\section*{Comments on the peak reflectance of a semi-infinite absorbing multilayer}

\paragraph{The statement.}
Layers A and B alternate with period $\Lambda$ and fill the half-space below a vacuum. Layer A takes the fraction $\Gamma$ of each period, with $0<\Gamma<1$. In s polarisation, to leading order in weak contrast and at the first Bragg order, the largest reflectance is
\begin{equation}
R_{\max}=\frac{1-w}{1+w},\qquad
w=\sqrt{\frac{1-y^2}{1+f^2y^2}},
\label{main}
\end{equation}
\begin{equation}
y=\frac{\sin\pi\Gamma}{\pi(\Gamma+g)},\qquad
g=\frac{\beta_B}{\beta_A-\beta_B},\qquad
f=\frac{\delta_A-\delta_B}{\beta_A-\beta_B}.
\label{defs}
\end{equation}
The time factor is $e^{-i\omega t}$ and the index is $n=1-\delta+i\beta$ with $\beta\ge0$. The $z$ axis points into the stack, $k=2\pi/\lambda$ is the vacuum wave number, and $\theta$ is the angle between beam and surface, so that normal incidence means $\theta=\pi/2$. The layers are isotropic and non-magnetic, with sharp parallel interfaces. Write
\begin{equation}
\Delta\delta=\delta_A-\delta_B,\quad \Delta\beta=\beta_A-\beta_B,\quad
\bar\delta=\Gamma\delta_A+(1-\Gamma)\delta_B,\quad
\bar\beta=\Gamma\beta_A+(1-\Gamma)\beta_B .
\end{equation}
The premises include $\bar\beta>0$ and, until the comment on equal absorption, $\Delta\beta\neq0$.

\paragraph{On ``maximum'': what is varied.}
The wavelength, the angle and $\Gamma$ are held fixed while $\Lambda$ runs through the Bragg condition. The optical constants then stay fixed, and so do $y$ and $f$.

\paragraph{On ``s polarisation''.}
The electric field is parallel to the layers and does not vary along its own direction. Its divergence is therefore zero even where the permittivity $\varepsilon$ jumps, and Maxwell's equations give a wave equation without a gradient of $\varepsilon$. For a field $E(z)\,e^{ikx\cos\theta}$,
\begin{equation}
E''+k^2\left[\varepsilon(z)-\cos^2\theta\right]E=0 ,
\label{wave}
\end{equation}
with $E$ and $E'$ continuous. To first order in the optical constants, $\varepsilon=n^2=1-2\delta+2i\beta$.

\paragraph{On ``weak contrast'': what is small.}
Let every $\delta$ and $\beta$ be proportional to one small number $\eta$, with their ratios fixed and with $\sin\theta$ fixed. Put $K=\pi/\Lambda$. Near the first Bragg order the detuning $\sin^2\theta-K^2/k^2$ is also taken proportional to $\eta$. Then
\begin{equation}
V(z)=\varepsilon(z)-\cos^2\theta-\frac{K^2}{k^2}
\end{equation}
is of order $\eta$ everywhere in the stack. The result is the limit $\eta\to0$.

\paragraph{On the split into two waves.}
One function $E$ does not fix two amplitudes, so a second condition is needed. Define $A$ and $B$ by
\begin{equation}
E=Ae^{iKz}+Be^{-iKz},\qquad E'=iK\left(Ae^{iKz}-Be^{-iKz}\right).
\label{split}
\end{equation}
Differentiating the first relation and comparing with the second gives $A'e^{iKz}+B'e^{-iKz}=0$. Differentiating the second and using \eqref{wave} gives $iK(A'e^{iKz}-B'e^{-iKz})=-k^2VE$. Solving this pair,
\begin{equation}
A'=\frac{i}{2}\,\frac{k^2}{K}V\left(A+Be^{-2iKz}\right),\qquad
B'=-\frac{i}{2}\,\frac{k^2}{K}V\left(Ae^{2iKz}+B\right).
\label{pair}
\end{equation}
No second derivative has been dropped: \eqref{pair} is equivalent to \eqref{wave}.

\paragraph{On the averaging.}
The coefficients in \eqref{pair} have period $\Lambda$ and are of order $\eta$. Across one period the amplitudes change by order $\eta$, so the matrix that carries $(A,B)$ across it is
\begin{equation}
1+\Lambda N+O(\eta^2),
\end{equation}
where $N$ is the average of the coefficient matrix. To leading order the Bloch waves of the stack are thus the eigenvectors of $N$, provided its two eigenvalues differ; this is shown below. Working with one period avoids any question about errors that build up over infinitely many periods.

Put the origin in the middle of an A layer. The constant part of $V$ averages to zero against $e^{\pm2iKz}$, and what remains is
\begin{equation}
\varepsilon_1=\frac{\varepsilon_A-\varepsilon_B}{\Lambda}
\int_{-\Gamma\Lambda/2}^{\Gamma\Lambda/2}\cos\frac{2\pi z}{\Lambda}\,dz
=2\,(-\Delta\delta+i\Delta\beta)\,C,\qquad C=\frac{\sin\pi\Gamma}{\pi}.
\label{fourier}
\end{equation}
Both signs of the exponent give the same value because the stack is even about this origin. The averaged equations are
\begin{equation}
A'=i(\sigma A+\kappa B),\qquad B'=-i(\kappa A+\sigma B),
\label{cw}
\end{equation}
\begin{equation}
\sigma=\frac12\,\frac{k^2}{K}\left(\sin^2\theta-2\bar\delta-\frac{K^2}{k^2}+2i\bar\beta\right),
\qquad \kappa=\frac12\,\frac{k^2}{K}\,\varepsilon_1 .
\end{equation}

\paragraph{On the choice of root.}
Insert $(A,B)\propto(1,r)\,e^{iQz}$ in \eqref{cw}. This gives $Q=\sigma+\kappa r$ and $Qr=-\kappa-\sigma r$, hence $Q^2=\sigma^2-\kappa^2$ and
\begin{equation}
r+\frac1r=-\frac{2\sigma}{\kappa}.
\label{quad}
\end{equation}
The two roots have product 1. To decide which one belongs to a half-space, take the flux balance that follows from \eqref{cw}:
\begin{equation}
\frac{d}{dz}\left(|A|^2-|B|^2\right)
=-2\left[\operatorname{Im}\sigma\,(|A|^2+|B|^2)
+2\operatorname{Im}\kappa\,\operatorname{Re}(A^*B)\right].
\label{flux}
\end{equation}
The right side is negative if $|\operatorname{Im}\kappa|<\operatorname{Im}\sigma$, because $2|\operatorname{Re}(A^*B)|\le|A|^2+|B|^2$. That inequality reads $C|\Delta\beta|<\bar\beta$. It holds because $C\Delta\beta$ is the average of $\beta(z)\cos(2\pi z/\Lambda)$, where $\beta(z)\ge0$ is not zero throughout and the cosine has modulus below 1 except at isolated points.

A real $Q$ would make $|A|^2-|B|^2$ constant, against \eqref{flux}. So $Q$ is not real, the two eigenvalues $\pm iQ$ differ, and one wave decays while the other grows. In the decaying wave $|A|^2-|B|^2$ falls towards zero, hence it is positive and $|r|<1$. The half-space selects the root inside the unit circle.

\paragraph{On the surface.}
In the vacuum $E'=ik\sin\theta\,(E_{\rm in}-E_{\rm re})$, where $E_{\rm in}$ and $E_{\rm re}$ are the incident and reflected parts of $E$. Since $K=k\sin\theta\,[1+O(\eta)]$, comparison with \eqref{split} gives $E_{\rm in}=Ae^{iKz}$ and $E_{\rm re}=Be^{-iKz}$ at the surface, up to order $\eta$. Hence $R=|r|^2$ to leading order. The depth at which the first layer is cut changes the phase of the reflected wave, but not this modulus.

\paragraph{On the disappearance of angle and period.}
The common prefactor of $\sigma$ and $\kappa$ cancels in $\sigma/\kappa$. Define
\begin{equation}
x=\frac{\sin^2\theta-2\bar\delta-K^2/k^2}{2\bar\beta}.
\label{x}
\end{equation}
Since $\bar\beta=\Delta\beta\,(\Gamma+g)$, the quantity $y$ in \eqref{defs} equals $C\Delta\beta/\bar\beta$, and the inequality above is $|y|<1$. With $\varepsilon_1=2\Delta\beta\,(i-f)\,C$, equation \eqref{quad} becomes
\begin{equation}
r+\frac1r=-\frac{2(x+i)}{y(i-f)}=\frac{2(x+i)(f+i)}{y(1+f^2)} .
\label{W}
\end{equation}
Angle and period now enter through $x$ alone, and $x$ is the variable of the scan.

\paragraph{On the maximum itself.}
Differentiating $|r|^2$ with respect to $x$ can be avoided. Let $X$ and $Z$ be the real and imaginary parts of \eqref{W}:
\begin{equation}
X=\frac{2(xf-1)}{y(1+f^2)},\qquad Z=\frac{2(x+f)}{y(1+f^2)},\qquad
fZ-X=\frac2y .
\label{line}
\end{equation}
The last relation is free of $x$: the scan draws a straight line in the complex plane. With $r=\rho e^{i\varphi}$, $a=1/\rho+\rho$ and $b=1/\rho-\rho$, the left side of \eqref{W} has $X=a\cos\varphi$ and $Z=-b\sin\varphi$. The line condition is then
\begin{equation}
a\cos\varphi+fb\sin\varphi=-\frac2y .
\end{equation}
The Cauchy--Schwarz inequality gives $a^2+f^2b^2\ge4/y^2$, and $a^2=b^2+4$ turns this into
\begin{equation}
b^2\ge\frac{4(1-y^2)}{y^2(1+f^2)} .
\label{bound}
\end{equation}
Since $b$ falls as $\rho$ rises, \eqref{bound} is an upper bound on $\rho$. It is attained: equality requires
\begin{equation}
\cos\varphi=-\frac{ya}{2},\qquad \sin\varphi=-\frac{yfb}{2},
\label{phase}
\end{equation}
whose squares add up to 1 when $a^2+f^2b^2=4/y^2$, and each point of the line belongs to some real $x$. At equality
\begin{equation}
\frac{1-R}{1+R}=\frac ba=\frac{b}{\sqrt{b^2+4}}
=\sqrt{\frac{1-y^2}{1+f^2y^2}}=w ,
\end{equation}
and solving for $R$ gives \eqref{main}.

\paragraph{On the position of the peak.}
At equality $Z=-b\sin\varphi=yfb^2/2=2f(1-y^2)/[y(1+f^2)]$. Comparison with \eqref{line} gives $x+f=f(1-y^2)$, so
\begin{equation}
x_{\max}=-fy^2,\qquad
\left(\frac{\lambda}{2\Lambda}\right)^2
=\sin^2\theta-2\bar\delta+2\bar\beta fy^2 .
\label{bragg}
\end{equation}
The reflectance depends on $f^2$, but the shift of the peak depends on the sign of $f$. The refraction-corrected Bragg law, $x=0$, locates the peak only if $f=0$.

\paragraph{On where the field sits.}
Inserting $a$ in \eqref{phase} gives, for $y>0$,
\begin{equation}
\cos\varphi=-\sqrt{\frac{1+f^2y^2}{1+f^2}} .
\label{node}
\end{equation}
In the middle of an A layer the intensity is $|A|^2+|B|^2+2|A||B|\cos\varphi$. For $\beta_A>\beta_B$ one has $y>0$, so at the peak the standing wave is weakened in the middle of the more absorbing layer.

\paragraph{On equal absorption.}
For $\beta_A=\beta_B$ the definitions of $f$ and $g$ fail, but the result does not. Multiplying numerator and denominator of $w^2$ by $\bar\beta^2$ gives
\begin{equation}
w^2=\frac{\bar\beta^2-C^2(\Delta\beta)^2}{\bar\beta^2+C^2(\Delta\delta)^2},
\label{regular}
\end{equation}
which is regular at $\Delta\beta=0$. The same form shows that exchanging the names A and B, with $\Gamma\to1-\Gamma$, leaves $R_{\max}$ unchanged.

\paragraph{On the best layer fraction.}
For given materials $f$ and $g$ are fixed, and $w$ falls as $y^2$ rises. Take $\beta_A>\beta_B>0$, so that $g>0$. The sign of $dy/d\Gamma$ is that of
\begin{equation}
h(\Gamma)=\pi(\Gamma+g)\cos\pi\Gamma-\sin\pi\Gamma,\qquad
h'(\Gamma)=-\pi^2(\Gamma+g)\sin\pi\Gamma<0 .
\end{equation}
Since $h(0)=\pi g>0$ and $h(1/2)=-1<0$, there is one zero, it lies below $1/2$, and it is the maximum:
\begin{equation}
\tan\pi\Gamma=\pi(\Gamma+g),\qquad y=\cos\pi\Gamma .
\label{gopt}
\end{equation}

\paragraph{On a check without averaging.}
At normal incidence, let the stack begin in the middle of an A layer, so that its cell is half of A, then B, then half of A. A layer of index $n$ and thickness $d$ links the pair $(E,\,E'/ik)$ at its front to the pair at its back by
\begin{equation}
\begin{pmatrix}\cos nkd & -\frac{i}{n}\sin nkd\\ -in\sin nkd & \cos nkd\end{pmatrix}.
\end{equation}
The product $M$ over the symmetric cell has $M_{11}=M_{22}$. A Bloch wave with $E'/ik=YE$ at the cell boundary therefore obeys $M_{21}=M_{12}Y^2$, and
\begin{equation}
Y=\sqrt{M_{21}/M_{12}},\quad \operatorname{Re}Y>0,\qquad
R=\left|\frac{1-Y}{1+Y}\right|^2 .
\label{full}
\end{equation}
The sign of $\operatorname{Re}Y$ follows from energy flowing into the absorbing half-space. Equation \eqref{full} uses $n$ itself and neglects nothing in the contrast.

\paragraph{Illustration: two metals on one spacer.}
Two model mirrors work at 13.5 nm and normal incidence. They share a spacer B with assumed constants $\delta_B=$ 0.001 and $\beta_B=$ 0.002. The metal layer A of mirror P has assumed $\delta_A=$ 0.08 and $\beta_A=$ 0.006; that of mirror Q has assumed $\delta_A=$ 0.11 and $\beta_A=$ 0.016. The results belong to these models. Each mirror uses its best $\Gamma$ from \eqref{gopt} and its period from \eqref{bragg}; the last row evaluates \eqref{full} at that same period.

\begin{center}
\begin{tabular}{lcc}
 & mirror P & mirror Q\\ \hline
$f$ & 19.8 & 7.79\\
$g$ & 0.500 & 0.143\\
best $\Gamma$ & 0.391 & 0.302\\
$y$ & 0.337 & 0.582\\
$w$ & 0.140 & 0.175\\
$\Lambda$ (nm) & 6.92 & 6.87\\
$R_{\max}$ from \eqref{main} & 0.754 & 0.701\\
$R$ from \eqref{full} & 0.758 & 0.707
\end{tabular}
\end{center}

Metal Q has the larger contrast in $\delta$, yet mirror Q reflects less, by both calculations. Its larger $y$ lowers the numerator $1-y^2$ of $w^2$ from 0.887 to 0.662. Its smaller product $fy$ lowers the denominator $1+f^2y^2$ from 45.2 to 21.5, and this is the larger relative change.

The two curves of $R_{\max}$ against $\Gamma$ cross at a small metal fraction: metal Q reflects more to the left of the crossing, metal P to the right. They follow \eqref{main} with the optical constants of each metal and of the common spacer held fixed, and with the period at the peak for every $\Gamma$. Both maxima, at $\Gamma=$ 0.391 for P and 0.302 for Q, lie to the right of the crossing.

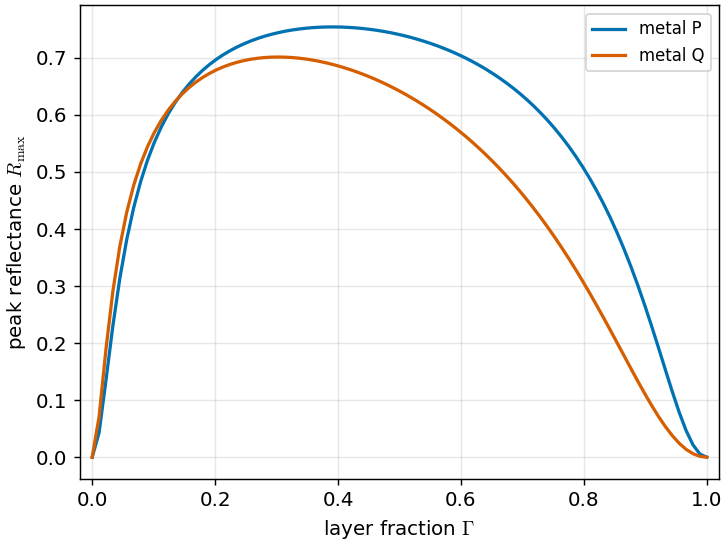

Multiplying all $\delta$ and $\beta$ of mirror P by one factor leaves $f$, $g$, $y$ and $R_{\max}$ unchanged. With the factor 0.001, and the period again from \eqref{bragg}, equation \eqref{full} gives 0.75422, against 0.75421 from \eqref{main}.